# Solution key: Darwin width of an asymmetric Bragg reflection

## Problem

A monochromatic plane X-ray wave falls from vacuum on a lossless crystal that fills a half-space. One set of lattice planes, inclined to the surface, is close to the Bragg condition, and the diffracted wave leaves through the entrance surface.

(a) Derive the two-beam equations for both polarisations.
(b) Find the reflectivity and the condition for total reflection.
(c) Find the angular range of incidence and the angular range of exit.
(d) Evaluate both ranges for a 004 reflection in $\sigma$ and $\pi$ polarisation.

## Premises and conventions

1. Fields vary as $e^{i\mathbf K\cdot\mathbf r-i\omega t}$, and $k=\omega/c=2\pi/\lambda$ is the vacuum wavenumber. The unit normal $\mathbf n$ points into the crystal, which fills $z>0$.
2. The susceptibility is $\chi(\mathbf r)=\sum_{\mathbf g}\chi_g e^{i\mathbf g\cdot\mathbf r}$ with $|\chi_g|\ll1$. Without loss $\chi(\mathbf r)$ is real, hence $\chi_0$ is real and $\chi_{-h}=\chi_h^*$.
3. Only the waves $0$ and $h$ are near resonance. The incident wavevector is $\mathbf k_0$.
4. The direction cosines are
$$\gamma_0=\frac{\mathbf k_0\cdot\mathbf n}{k}>0,\qquad \gamma_h=\frac{(\mathbf k_0+\mathbf h)\cdot\mathbf n}{k}<0,\qquad |b|=\frac{\gamma_0}{|\gamma_h|}.$$
They are evaluated at the Bragg angle, and $\gamma_0^2$ and $\gamma_h^2$ are much larger than $|\chi_0|$ and $|\chi_h|$.
5. The vectors $\mathbf k_0$, $\mathbf h$ and $\mathbf n$ lie in one plane, in which the incident direction is turned. The Bragg angle $\theta_B$ is not close to $0$ or $90^\circ$, and the polarisation factor $C$ defined below is not zero.
6. The wave equations are kept to first order in $\chi$, and the amplitudes and angular widths to leading order.

## (a) Two-beam equations

**Step 1: Fourier form of the wave equation.** Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2(1+\chi)\mathbf E$. Insert $\mathbf E=\sum_{\mathbf g}\mathbf E_g e^{i\mathbf K_g\cdot\mathbf r}$ with $\mathbf K_g=\mathbf K_0+\mathbf g$:
$$K_g^2\mathbf E_g-\mathbf K_g(\mathbf K_g\cdot\mathbf E_g)=k^2\mathbf E_g+k^2\sum_{\mathbf g'}\chi_{g-g'}\mathbf E_{g'} .$$
The scalar product with $\mathbf K_g$ makes the left side vanish, so $\mathbf K_g\cdot\mathbf E_g$ is of order $\chi$. Each strong wave is therefore transverse to leading order.

**Step 2: Polarisation.** Choose unit vectors $\mathbf e_0\perp\mathbf k_0$ and $\mathbf e_h\perp\mathbf k_0+\mathbf h$, and write $E_0$, $E_h$ for the amplitudes along them. The internal wavevectors differ from $\mathbf k_0$ and $\mathbf k_0+\mathbf h$ by terms of order $\chi k$. Hence $(\mathbf e_g\cdot\mathbf K_g)(\mathbf K_g\cdot\mathbf E_g)$ is a product of two first-order factors and drops out. A non-resonant wave has an amplitude of order $\chi$, so its reaction on the two strong waves is of second order and drops out too. Projection leaves
$$\begin{aligned}\left[K_0^2-k^2(1+\chi_0)\right]E_0&=k^2C\chi_{-h}E_h,\\ \left[K_h^2-k^2(1+\chi_0)\right]E_h&=k^2C\chi_hE_0,\end{aligned}$$
with $C=\mathbf e_0\cdot\mathbf e_h$.

In $\sigma$ polarisation both unit vectors equal the normal $\mathbf s$ of the diffraction plane, so $C=1$. In $\pi$ polarisation each is $\mathbf s$ crossed with its own propagation direction. The angle between them is then the angle $2\theta_B$ between the beams, so $C=\cos2\theta_B$. The two polarisations do not mix, because $\mathbf s$ is perpendicular to both $\pi$ vectors.

**Step 3: Surface condition on the wavevectors.** The tangential component of the wavevector is continuous, so
$$\mathbf K_0=\mathbf k_0+k\delta\,\mathbf n,\qquad \mathbf K_h=\mathbf k_0+\mathbf h+k\delta\,\mathbf n,$$
where $\delta$ is unknown and of order $\chi$. Define the deviation parameter
$$\alpha=\frac{|\mathbf k_0+\mathbf h|^2-k^2}{k^2}.$$
To first order in $\delta$,
$$\frac{K_0^2}{k^2}=1+2\gamma_0\delta,\qquad \frac{K_h^2}{k^2}=1+\alpha+2\gamma_h\delta .$$
The two-beam equations have a non-zero solution if their determinant vanishes. With $\gamma_h=-|\gamma_h|$ and $\chi_h\chi_{-h}=|\chi_h|^2$ this reads
$$(2\gamma_0\delta-\chi_0)(\alpha-2|\gamma_h|\delta-\chi_0)=C^2|\chi_h|^2 .$$

## (b) Reflectivity and total reflection

**Step 4: Reduced quadratic equation.** Put $u=2\gamma_0\delta-\chi_0$, so that $2|\gamma_h|\delta=(u+\chi_0)/|b|$. The determinant condition becomes
$$u\left[\alpha-\chi_0\left(1+\frac1{|b|}\right)-\frac{u}{|b|}\right]=C^2|\chi_h|^2 .$$
Introduce
$$u=\sqrt{|b|}\,|C||\chi_h|\,w,\qquad y=\frac{\sqrt{|b|}}{2|C||\chi_h|}\left[\alpha-\chi_0\left(1+\frac1{|b|}\right)\right].$$
The square bracket of the preceding equation is then $|C||\chi_h|(2y-w)/\sqrt{|b|}$, and the equation reduces to $w(2y-w)=1$, that is
$$w^2-2yw+1=0,\qquad w=y\pm\sqrt{y^2-1}.$$

**Step 5: Amplitudes at the surface.** Normal wavevector components inside and outside agree to leading order. Continuity of the tangential electric and magnetic fields therefore equates inward-going amplitudes with inward-going ones, and outward-going amplitudes with outward-going ones. The incident amplitude equals $E_0$ and the amplitude of the exit wave equals $E_h$, both to leading order. The first two-beam equation gives
$$\frac{E_h}{E_0}=\frac{u}{C\chi_{-h}},\qquad \left|\frac{E_h}{E_0}\right|^2=|b||w|^2 .$$

**Step 6: Power reflectivity.** The power through unit surface area is proportional to $\gamma_0|E_0|^2$ for the incident wave and to $|\gamma_h||E_h|^2$ for the exit wave. Their ratio is
$$R=\frac{|\gamma_h|}{\gamma_0}\left|\frac{E_h}{E_0}\right|^2=|w|^2 .$$
The factor $|\gamma_h|/\gamma_0$ accounts for the different cross-sections of the two beams.

**Step 7: Choice of root.** The product of the two roots is 1.

- For $|y|<1$ the roots are $w=y\pm i\sqrt{1-y^2}$, and both have $|w|^2=y^2+1-y^2=1$. Hence $R=1$. The field must decay for $z\to\infty$, which requires $\operatorname{Im}\delta>0$ and selects the upper sign.
- For $|y|>1$ the roots are real, one with $|w|<1$ and one with $|w|>1$. No source lies inside the crystal, so the net power, proportional to $1-|w|^2$, flows inwards. This selects $|w|<1$, hence $R<1$.
- At $|y|=1$ the roots coincide at $w=y$, and $R=1$.

Total reflection therefore occurs exactly for $|y|\le1$ within the stated premises.

**Step 8: Penetration.** Since $\delta=(u+\chi_0)/(2\gamma_0)$, the decaying root at $y=0$ has
$$\operatorname{Im}\delta=\frac{|C||\chi_h|}{2\sqrt{\gamma_0|\gamma_h|}} .$$
The intensity falls as $e^{-2k\operatorname{Im}\delta\,z}$, so its decay depth at the centre of the range is
$$L=\frac{\sqrt{\gamma_0|\gamma_h|}}{k|C||\chi_h|}.$$

## (c) Angular ranges

**Step 9: From deviation parameter to angle.** Let $\theta$ be the glancing angle of $\mathbf k_0$ to the lattice planes, so $\mathbf k_0\cdot\mathbf h=-kh\sin\theta$. Bragg's law is $h=2k\sin\theta_B$. Then
$$\alpha=\frac{h^2-2kh\sin\theta}{k^2}=4\sin\theta_B(\sin\theta_B-\sin\theta).$$
The derivative at $\theta_B$ is $-4\sin\theta_B\cos\theta_B$, so to first order
$$\alpha=-2\sin2\theta_B\,(\theta-\theta_B).$$

**Step 10: Incidence range.** Insert this into $y$. The centre $y=0$ lies at
$$\theta_c-\theta_B=-\frac{\chi_0}{2\sin2\theta_B}\left(1+\frac1{|b|}\right),$$
and
$$y=-\frac{\sqrt{|b|}\,\sin2\theta_B}{|C||\chi_h|}(\theta-\theta_c).$$
The condition $|y|\le1$ covers an interval of full width
$$\boxed{W_{\rm in}=\frac{2|C||\chi_h|}{\sin2\theta_B}\sqrt{\frac{|\gamma_h|}{\gamma_0}}=\frac{2|C||\chi_h|}{\sqrt{|b|}\,\sin2\theta_B}}$$
The modulus of $C$ keeps the width positive when $2\theta_B$ exceeds $90^\circ$. The centre does not contain $C$, so the $\sigma$ and $\pi$ ranges are concentric.

**Step 11: Exit range.** Let $\eta_0$ and $\eta_h$ be the glancing angles of the incident and exit beams to the surface. The lattice planes are inclined to the surface by $\varphi$, with $\varphi>0$ for the more grazing incidence. At the Bragg angle
$$\gamma_0=\sin(\theta_B-\varphi),\qquad |\gamma_h|=\sin(\theta_B+\varphi).$$
The tangential component of $\mathbf h$ is $-2k\sin\theta_B\sin\varphi$. Conservation of the tangential wavevector gives
$$\cos\eta_h=\cos\eta_0-2\sin\theta_B\sin\varphi .$$
The last term is constant when the incident beam is turned. Differentiation yields $\sin\eta_h\,d\eta_h=\sin\eta_0\,d\eta_0$, and to leading order $\sin\eta_0=\gamma_0$ and $\sin\eta_h=|\gamma_h|$. Therefore
$$\boxed{W_{\rm out}=|b|\,W_{\rm in}=\frac{2|C||\chi_h|}{\sin2\theta_B}\sqrt{|b|}}$$
For $|b|<1$ the crystal accepts a wider angular range than it emits; for $|b|>1$ the order is reversed. The product $W_{\rm in}W_{\rm out}$ does not contain $|b|$, so the geometric mean of the two ranges is the width of the symmetric reflection.

**Step 12: Width at half height.** The full width at $R=1/2$ differs from the range of total reflection. The quadratic equation gives $y=(w+1/w)/2$. On each flank $|y|$ grows steadily as $|w|$ falls from 1, so $R=1/2$ is reached once, at $|w|=1/\sqrt2$ and
$$|y|=\frac12\left(\frac1{\sqrt2}+\sqrt2\right)=\frac{3}{2\sqrt2}.$$
The full width at half height in incidence angle is therefore $3W_{\rm in}/(2\sqrt2)$.

## (d) Numerical illustration: 004 reflection in both polarisations

Take a model zinc-blende semiconductor with an assumed cubic lattice parameter $a$ = 5.9 Å. The assumed susceptibility coefficients are $\chi_0$ = -2.8 × 10⁻⁵ and $|\chi_h|$ = 1.8 × 10⁻⁵. The wavelength is 1.54 Å, and the surface is cut at $\varphi$ = 20° to the (001) planes, with the beam entering on the grazing side. The results belong to this model.

**Geometry.** The 004 spacing is $a/4$, so $\sin\theta_B=2\lambda/a$ and $\theta_B$ = 31.5°. The direction cosines are $\gamma_0$ = 0.199 and $|\gamma_h|$ = 0.782, hence $|b|$ = 0.254. The ratio $|\chi_0|/\gamma_0^2$ is 7.08 × 10⁻⁴, which is below one thousandth, as premise 4 requires.

**Polarisation.** For $\sigma$, $C=1$. For $\pi$, $C=\cos2\theta_B$ = 0.455.

**Results.** The formulas of Steps 8, 10 and 11 give:

| Quantity | $\sigma$ | $\pi$ |
|---|---|---|
| Incidence range $W_{\rm in}$ (µrad) | 80.2 | 36.5 |
| Exit range $W_{\rm out}$ (µrad) | 20.4 | 9.27 |
| Decay depth $L$ at the centre (nm) | 537 | 1180 |

Both incidence ranges are centred 77.6 µrad above $\theta_B$. The $\pi$ range lies inside the $\sigma$ range, so an unpolarised beam is totally reflected over the $\pi$ range, 36.5 µrad wide. In the rest of the $\sigma$ range its $\sigma$ part is totally reflected and its $\pi$ part partly enters the crystal.

In each polarisation the incidence and exit ranges are equal at $\varphi=0$ and move apart as the planes are inclined either way. The plot shows $W_{\rm in}$ and $W_{\rm out}$ against $\varphi$ for the 004 reflection, with $\lambda$ = 1.54 Å, $a$ = 5.9 Å and $|\chi_h|$ = 1.8 × 10⁻⁵ held fixed; the vertical line marks the cut at 20° used above. On the logarithmic scale the $\pi$ curves are the $\sigma$ curves shifted down by the constant factor $|C|$ = 0.455.

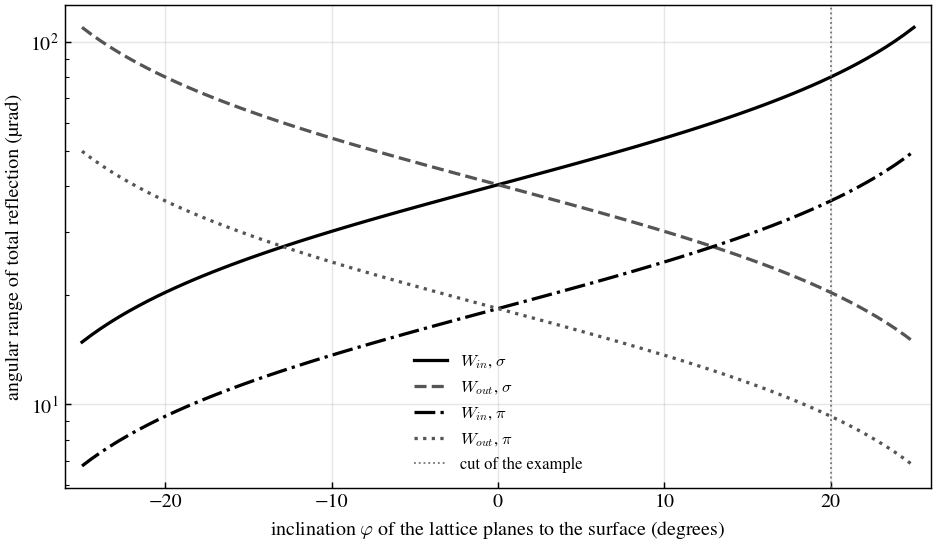

